Minimum Landau order for a monoclinic ferroelectric phase

Problem

A homogeneous, stress-free ferroelectric in zero field has a free-energy density F that is a polynomial in the polarisation P, is invariant under the 48 operations of the full cubic group, and attains its minimum.

(a) Write F through eighth order.
(b) Show that at sixth order no monoclinic phase is stable over a region of coefficients.
(c) Solve a four-term eighth-order model that has a monoclinic ground state.
(d) Show that, once a term E(p₁² + p₂² + p₃² − 1)⁴ with E > 0 is added, this ground state survives small changes of all coefficients.
(e) Evaluate the model near a phase boundary and compare it with (b).

Conventions

Write p = P/P₀ with a fixed scale P₀, so that every coefficient is an energy density. The components p₁, p₂, p₃ refer to the cube axes. A ground state is a global minimum of F, and a region is an open set of coefficients. A polar state is tetragonal (T) for p along ⟨100⟩, orthorhombic (O) along ⟨110⟩ and rhombohedral (R) along ⟨111⟩. Every other direction is said to have low symmetry: it is monoclinic if it lies in one mirror plane and triclinic if it lies in none.

Solution

(a) The invariants

The mirrors pᵢ → −pᵢ make F a polynomial in the squares pᵢ², so odd orders are absent. Permutations of the axes make this polynomial symmetric. By the fundamental theorem on symmetric polynomials, F is a polynomial in

I₁ = p₁² + p₂² + p₃²,
I₂ = p₁²p₂² + p₂²p₃² + p₃²p₁²,
I₃ = p₁²p₂²p₃²,

which have orders 2, 4 and 6. Through eighth order,

F = f(I₁) + g(I₁)I₂ + h(I₁)I₃ + DI₂².   (1)

The polynomials f, g and h have degrees at most 4, 2 and 1. Apart from a constant, there are ten coefficients. At sixth order the degrees are at most 3, 1 and 0, and D = 0.

(b) No monoclinic region at sixth order

Separate length from direction. Put s = I₁ > 0, and let a, b, c be the three ratios pᵢ²/s, ordered so that a ≥ b ≥ c ≥ 0. Then a + b + c = 1. With u = ab + bc + ca and v = abc,

F = f(s) + g(s)s²u + h(s)s³v + Ds⁴u².   (2)

The pair (u, v) equals (0, 0) for T, (1/4, 0) for O and (1/3, 1/27) for R. Define three weights, whose second forms follow from a + b + c = 1:

w_T = 1 − 4u + 9v = (a − b)²(a + b − c) + c(a − c)(b − c),
w_O = 4(u − 9v) = 4[a(b − c)² + b(c − a)² + c(a − b)²],
w_R = 27v = 27abc.

The second forms show that no weight is negative. Moreover, w_T vanishes only if a = b and either c = 0 or c = b, that is, at O or R. Every low-symmetry direction therefore has w_T > 0.

The first forms give

w_T + w_O + w_R = 1,   u = w_O/4 + w_R/3,   v = w_R/27.

Any function linear in u and v is thus the weighted mean of its values at T, O and R. Let F_T(s), F_O(s) and F_R(s) be the energies along these directions at the same s. Equation (2) becomes

F = w_T F_T(s) + w_O F_O(s) + w_R F_R(s) − Ds⁴V,   (3)

where

V = w_O/16 + w_R/9 − u² = w_T u² + w_O(1/4 − u)² + w_R(1/3 − u)² ≥ 0.

Now let D ≤ 0, which includes every sixth-order energy. By (3), F is at least the weighted mean of three energies, none of which lies below the global minimum. If a low-symmetry state is a ground state, w_T > 0 forces the T state of the same length to be a ground state too.

Add δ·I₂ to F, with δ > 0 arbitrarily small. This leaves the T energy unchanged and raises every state off the cube axes, so the low-symmetry state ceases to be a ground state. The coefficients that allow such a ground state therefore contain no open set.

At sixth order, the polar phases stable over a region can only be T, O or R. At eighth order, a monoclinic region requires D > 0.

(c) The four-term model

Take

F = A(I₁ − 1)² + BI₂ + CI₃ + DI₂²,   with A, C, D > 0.   (4)

The A term sets the length, the C term favours the cube planes, and the B and D terms set the angle within a plane. With t = −B/(2D), completing the square gives

F = A(I₁ − 1)² + D(I₂ − t)² + CI₃ − B²/(4D).

The first three terms are non-negative. A state with I₁ = 1, I₂ = t and I₃ = 0 is therefore a ground state whenever it exists. Up to cubic symmetry, I₁ = 1 and I₃ = 0 mean p = (cos θ, sin θ, 0) with 0 ≤ θ ≤ π/4. Then I₂ = ¼ sin²2θ, which covers the interval from 0 to 1/4. Hence, for

−D/2 < B < 0,   (5)

the ground state has

θ = ¼ arccos(1 + 4B/D),   F_M = −B²/(4D).   (6)

Here 0 < θ < π/4, so p lies in the single mirror plane p₃ = 0. The state is monoclinic (M), with 48/2 = 24 equivalent orientations.

For B ≥ 0 every term of (4) is non-negative, and the ground state is T with F = 0. At B = −D/2, equation (6) gives θ = π/4, which is O. For B < −D/2 no monoclinic state in a cube plane is stationary: I₁ and I₂ are independent coordinates there, and stationarity would require I₁ = 1 and I₂ = t > 1/4, which is impossible. Across the window (5), the polarisation rotates continuously from T to O.

(d) Stability with the added term

Put p = ((1 + r)cos(θ + φ), (1 + r)sin(θ + φ), z), with θ from (6). To first order, I₁ changes by 2r and I₂ by 4tr + ½φ sin 4θ. To second order, I₃ = tz². The quadratic part of the energy is thus

F − F_M = A(2r)² + D(4tr + ½φ sin 4θ)² + Ctz².   (7)

Inside the window t > 0 and sin 4θ > 0, so this form is positive definite.

Add E(I₁ − 1)⁴ with E > 0. This changes neither the ground states nor (7), and it makes the eighth-order part of F positive in every direction. A sufficiently small change of all ten coefficients of this extended energy then keeps the global minima close to the 24 original points.

By the implicit function theorem, there is a single stationary point near each original point. For the original point in the plane p₃ = 0, the reflection p₃ → −p₃ maps this stationary point onto a nearby stationary point, so uniqueness forces p₃ = 0. By continuity θ stays strictly between 0 and π/4. The monoclinic phase therefore occupies an open region of the full eighth-order coefficient space.

(e) Numbers and comparison

Consider a model solid solution of the PMN-PT kind, with composition x and B = k(x − x₀). Assume

P₀ = 0.4 C/m², A = 10 J/cm³, C = 20 J/cm³, D = 2 J/cm³, k = 20 J/cm³, x₀ = 0.35.

The results belong to this model and not to the real material. By (5), the monoclinic window has width D/(2k) = 0.050 and extends from x = 0.30 to x = 0.35.

The lowest T energy is zero. The other competing energies follow by minimising over s:

F_O(s) = A(s − 1)² + Bs²/4 + Ds⁴/16,
F_R(s) = A(s − 1)² + Bs²/3 + Cs³/27 + Ds⁴/9.

With B and all energies in J/cm³:

x | B | θ in degrees | F_M | lowest F_O | lowest F_R
0.34 | −0.200 | 13.3 | −0.00500 | 0.0713 | 0.730
0.33 | −0.400 | 19.6 | −0.0200 | 0.0229 | 0.677
0.31 | −0.800 | 31.7 | −0.0800 | −0.0752 | 0.570

In each row M lies below T, O and R.

At x = 0.33 the polarisation is (0.377, 0.134, 0) C/m². The weights are w_T = 0.600, w_O = 0.400 and w_R = 0. In (3), taken at s = 1, the weighted mean is 0.0100 J/cm³ and DV = Dt(1/4 − t) = 0.0300 J/cm³. Their difference is −0.0200 J/cm³, equal to F_M. The term DI₂² is what takes the monoclinic state below the weighted mean.

Now truncate (4) at sixth order by setting D = 0. Keep A + B/3 > 0, so that F grows without bound at large s, since u ≤ 1/3. For B > 0 the ground state is T. For B < 0 the O direction reaches the energy (AB/4)/(A + B/4) < 0 at s = A/(A + B/4); at x = 0.33 this energy is −0.101 J/cm³. T is then not a ground state, so by (b) no monoclinic state is one either. At B = 0 the whole circle s = 1, p₃ = 0 has F = 0, and its monoclinic states are degenerate with T and O. The window has collapsed to the single composition x₀, as (b) requires.

The composition x sets the polarisation angle θ of (6), plotted at fixed k = 20 J/cm³ and x₀ = 0.35 for D = 2 J/cm³ and for one half and one quarter of that value. As x falls below x₀, the polarisation rotates continuously from T (lower plateau) through the monoclinic phase to O (upper plateau). The window of width D/(2k) narrows with D, and the rotation steepens towards the abrupt jump at x₀ of the sixth-order energy.

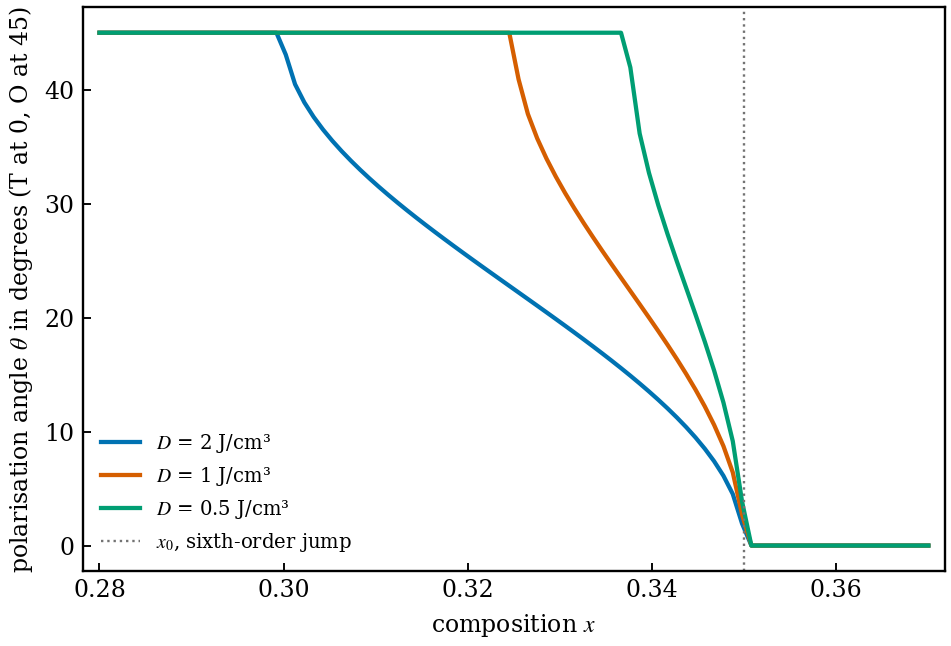

For a polynomial energy in the polarisation alone that is invariant under the full cubic group, eighth order is therefore the lowest order at which a monoclinic ground state is stable over a region of coefficients.